Curtain leakage with shear dispersion from a moving substrate

Student: I have diethylzinc on one side of a nitrogen curtain, and a substrate that runs through the curtain and drags gas with it. The purge blows the other way at mean speed V. Diffusion against a wind gives a decay exp(−V w/D) over a curtain width w. Why would I need more than that?

Lecturer: Because that formula assumes the same gas velocity at every height in the gap. The substrate pulls the gas next to it forward while the purge pushes the rest back, and this shear changes the coefficient in the exponent. Let me fix the premises first.

The gap is 0 < y < h, and η = y/h. The substrate is the wall y = 0 and moves at speed U ≥ 0 in the +x direction, from the reactant zone into the curtain. The wall y = h, the face of the gas head, is at rest. The gas has constant density and viscosity μ, and its flow is laminar, steady, fully developed and uniform across the width of the head. The reactant is dilute, with a constant diffusion coefficient D. Both walls are inert inside the curtain: no reactant adsorbs, reacts or desorbs there.

Angle brackets mean an average over the gap, ⟨f⟩ = ∫₀¹ f dη. The mean gas velocity relative to the head is ⟨u⟩ = −V, with V > 0.

Student: Is V the purge before or after the substrate has dragged some gas forward?

Lecturer: After. V is the net mean, with the drag included, so the net flow toward −x is V h per unit width of the head.

Now the velocity profile. The flow has an x component alone, and it depends on y alone. The momentum balance across the gap makes the pressure p independent of y. Along the gap the balance is

μ d²u/dy² = dp/dx.

The left side depends on y and the right side on x, so both are constant and u is quadratic in η. The quadratics with u(0) = U and u(1) = 0 are

u = U(1 − η) + k η(1 − η).

Since ⟨1 − η⟩ = 1/2 and ⟨η(1 − η)⟩ = 1/6, the mean is U/2 + k/6. Setting it to −V gives k = −6(V + U/2). With the abbreviation S = V + U/2,

u = U(1 − η) − 6S η(1 − η).

Student: So the pressure-driven part has mean speed V + U/2, and not V?

Lecturer: Yes. It must cancel the forward drag, whose mean is U/2, and then supply the net V. Next, split off the mean by writing u = −V + q, so that ⟨q⟩ = 0:

q = U(1/2 − η) + S(1 − 6η + 6η²).

The steady reactant balance and the wall conditions are

u ∂c/∂x = D(∂²c/∂x² + ∂²c/∂y²), with ∂c/∂y = 0 at y = 0 and y = h.

I look for a solution that decays along the curtain with an unchanging cross-gap profile:

c = C₀ exp(−λx) f(η), with ⟨f⟩ = 1 and λ > 0.

Here C₀ is the gap-averaged concentration at x = 0, a section where the profile already has the shape f.

Student: You could add a constant to c, and it would still satisfy everything.

Lecturer: It would. For now I exclude it by letting the uniform channel continue beyond w, with c → 0 far along +x. We'll bring the constant back when we ask about a sink.

Inserting the form of c and dividing by C₀ exp(−λx) gives

(D/h²) f″ + λ u f + λ² D f = 0, with f′(0) = f′(1) = 0.

Average this over the gap. The first term drops out because ⟨f″⟩ = f′(1) − f′(0) = 0. Divide the rest by λ and use ⟨uf⟩ = −V + ⟨qf⟩:

V = λD + ⟨qf⟩.   (A)

No approximation has entered (A).

Student: If f is 1, then ⟨qf⟩ = ⟨q⟩ = 0, and I get my λ = V/D back.

Lecturer: Right, but f = 1 does not satisfy the balance when q varies with height. Write f = 1 + φ with ⟨φ⟩ = 0. Then (A) reads V − λD = ⟨qφ⟩. Use this to remove V and λD from the balance:

φ″ = −(λh²/D)(q − ⟨qφ⟩)(1 + φ).   (B)

The prefactor makes φ small when λ is small. To leading order, φ = (λh²/D) G, where

G″ = −q, G′(0) = G′(1) = 0, ⟨G⟩ = 0.

The two slope conditions are compatible because ⟨q⟩ = 0.

Student: "Small" compared with what? I would have said that the decay length has to be much longer than the gap.

Lecturer: Let's get the condition from G. Integrate −q from 0 to η:

G′ = −[U(η − η²)/2 + S(η − 3η² + 2η³)]
   = −η(1 − η)[U/2 + S(1 − 2η)].

The square bracket has magnitude at most U/2 + S = U + V, and ∫₀¹ η(1 − η) dη = 1/6. So G varies across the gap by at most (U + V)/6. Its mean is zero, so |G| ≤ (U + V)/6 as well. The leading part of φ is therefore bounded by

ε = λh²(U + V)/(6D),

and the premise of the expansion is ε ≪ 1. At ε = 0, equation (B) with its wall conditions and ⟨φ⟩ = 0 has the single solution φ = 0. The solution that grows out of it is a power series in ε, and the terms beyond (λh²/D)G are of order ε².

Student: And my condition?

Lecturer: Yours is 1/λ ≫ h. The one we need is 1/λ ≫ h · (U + V)h/(6D). When (U + V)h/(6D) exceeds 1, yours is the weaker of the two and does not secure the result.

Now evaluate ⟨qφ⟩ to leading order. Because q = −G″, an integration by parts gives

⟨qG⟩ = −⟨G″G⟩ = ⟨G′²⟩,

since the boundary term G′G vanishes at both walls. Hence ⟨qφ⟩ = (λh²/D)⟨G′²⟩, which cannot be negative.

Student: So shear can't sharpen the curtain, whichever way the profile bends?

Lecturer: Not within this order at fixed V and D: the added term in (A) has the same sign as λD, so a given V yields a smaller λ. Let's do the square:

⟨G′²⟩ = (U²/4)∫₀¹ η²(1 − η)² dη
   + U S ∫₀¹ η²(1 − η)²(1 − 2η) dη
   + S² ∫₀¹ η²(1 − η)²(1 − 2η)² dη.

The first integral is 1/30, so its term is U²/120.

Student: The middle one worries me. Drag and purge oppose each other, so I'd expect a negative cross term.

Lecturer: Replace η by 1 − η. The factor η²(1 − η)² stays the same and 1 − 2η changes sign, so the integral equals its own negative and is zero. The opposition enters through S = V + U/2 instead.

For the third integral, use (1 − 2η)² = 1 − 4η(1 − η). With ∫₀¹ η³(1 − η)³ dη = 1/140, it equals

1/30 − 4/140 = 7/210 − 6/210 = 1/210.

Therefore

⟨G′²⟩ = U²/120 + (V + U/2)²/210.

Put this into (A):

V = λ { D + (h²/D)[U²/120 + (V + U/2)²/210] }.

Call the expression in braces De. Then λ = V/De, and the gap-averaged concentration C obeys

C(w)/C(0) = exp(−V w/De),
De = D + (h²/D)[U²/120 + (V + U/2)²/210].

Student: You treated λ as small, and λ is proportional to V. Yet you kept V inside De. Is that consistent?

Lecturer: The expansion is in ε for the profile q that is actually flowing, and that profile contains V. The terms dropped from ⟨qφ⟩ are of order ε²(U + V). The term kept is (λh²/D)⟨G′²⟩ = 6ε⟨G′²⟩/(U + V). Because S ≥ (U + V)/2, we have ⟨G′²⟩ ≥ (U + V)²/840, so the kept term is at least a fixed multiple of ε(U + V). The relative error of the shear term is thus of order ε. Keeping V in De does not remove that error.

The exponent inherits a relative error of at most order ε, which is an absolute error of order ελw. For the concentration ratio itself to be accurate, that absolute error must be small too.

Student: One more objection. Equation (A) says that −V + ⟨qf⟩ + λD = 0. Isn't that the net flux of reactant?

Lecturer: It is. The flux averaged over the gap is ⟨uc − D ∂c/∂x⟩ = C₀ exp(−λx)(⟨uf⟩ + λD), and (A) makes it zero. The exponential describes how far reactant penetrates when nothing removes it on the far side.

Student: Then what leaks if the next zone consumes it?

Lecturer: Now we bring back your constant. Take c = A + B exp(−λx) f, which satisfies the same balance and wall conditions. Represent the sink by a zero gap-averaged concentration at x = w, and keep the average C₀ at x = 0:

A + B = C₀, A + B exp(−λw) = 0.

These give A = −C₀/(exp(λw) − 1). The exponential part carries no net flux and the constant part carries −VA, so the flux toward +x is

J = V C₀/(exp(λw) − 1).

For exp(λw) ≫ 1 this becomes V C₀ exp(−λw). The same exponent controls the leak rate.

Student: Can I see where the reactant sits in the gap?

Lecturer: Integrate G′ across it. The S part is odd about the middle and integrates to zero, which leaves G(0) − G(1) = U/12. So to leading order

f(0) − f(1) = λh²U/(12D).

The gas at the moving substrate is richer in reactant than the gas at the head.

Student: Put in numbers for diethylzinc in N₂, with a weak purge.

Lecturer: Take h = 0.2 mm, U = 0.5 m/s, V = 5 mm/s and w = 20 mm. For the diffusion coefficient I use an assumed model value, D = 10 mm²/s, so the results belong to this model gas pair.

First, S = V + U/2 = 0.255 m/s. The two shear contributions to De are

(h²/D)U²/120 = 8.33 mm²/s,
(h²/D)S²/210 = 1.24 mm²/s.

Adding D gives De = 19.6 mm²/s. The decay length is De/V = 3.91 mm, and

C(w)/C(0) = exp(−5.11) = 0.00604.

Student: And with my original formula?

Lecturer: With D in place of De the ratio would be 4.54 × 10⁻⁵. Shear raises the predicted concentration at the far edge by a factor of 133.

Student: Is ε small enough here?

Lecturer: ε = 0.0860, which is below one tenth. We can also test the result without expanding in ε. Write f as a sum of cos(nπη) with n = 0 to 4, which meets the wall conditions term by term. Project the balance for f onto the same five functions and set the determinant of the resulting matrix to zero. Its small positive root gives a decay length of 3.94 mm and a concentration ratio of 0.00620. The two values of λ agree within one percent.

For this model curtain, then, the far-edge concentration is 0.604 percent of the entrance value by the dispersion formula, and 0.620 percent by the five-cosine calculation.

C(w)/C(0) is plotted here on a logarithmic scale against the substrate speed U, with h = 0.2 mm, net purge speed V = 5 mm/s, w = 20 mm and D = 10 mm²/s held fixed. The dispersion formula and the five-cosine calculation stay close together over the whole range. Both start practically at your original value for a substrate at rest and climb away from it as the substrate runs faster.

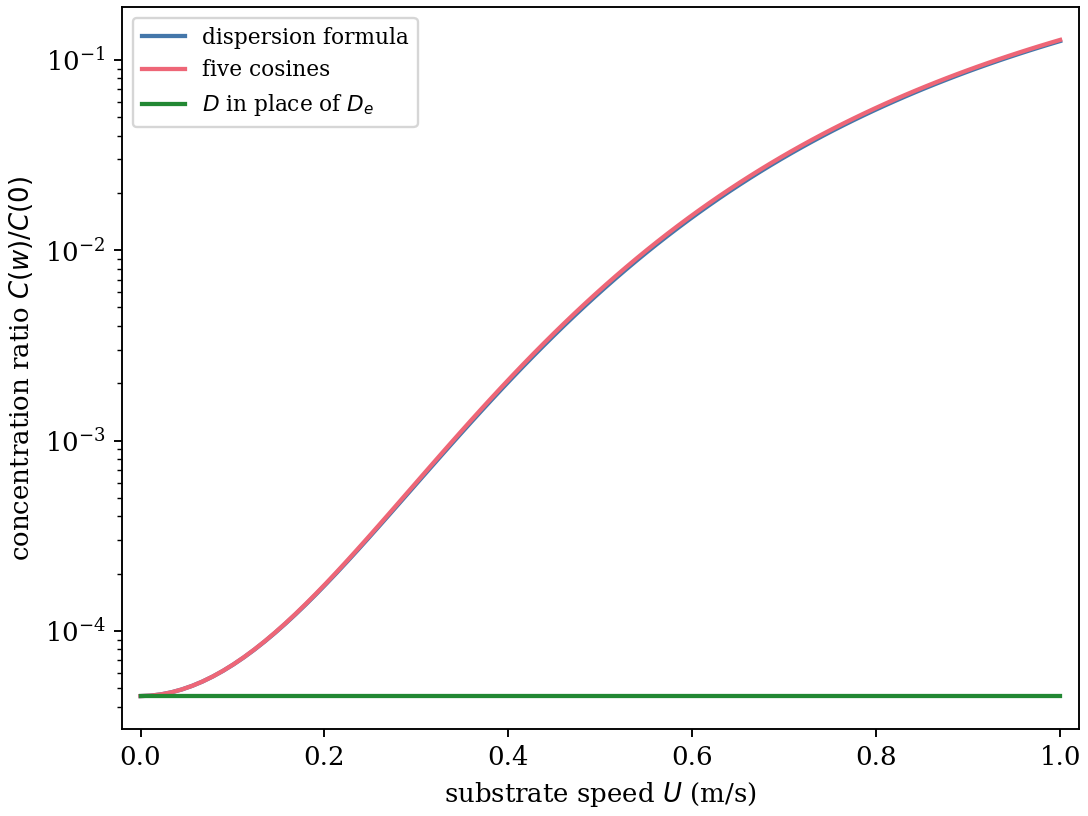

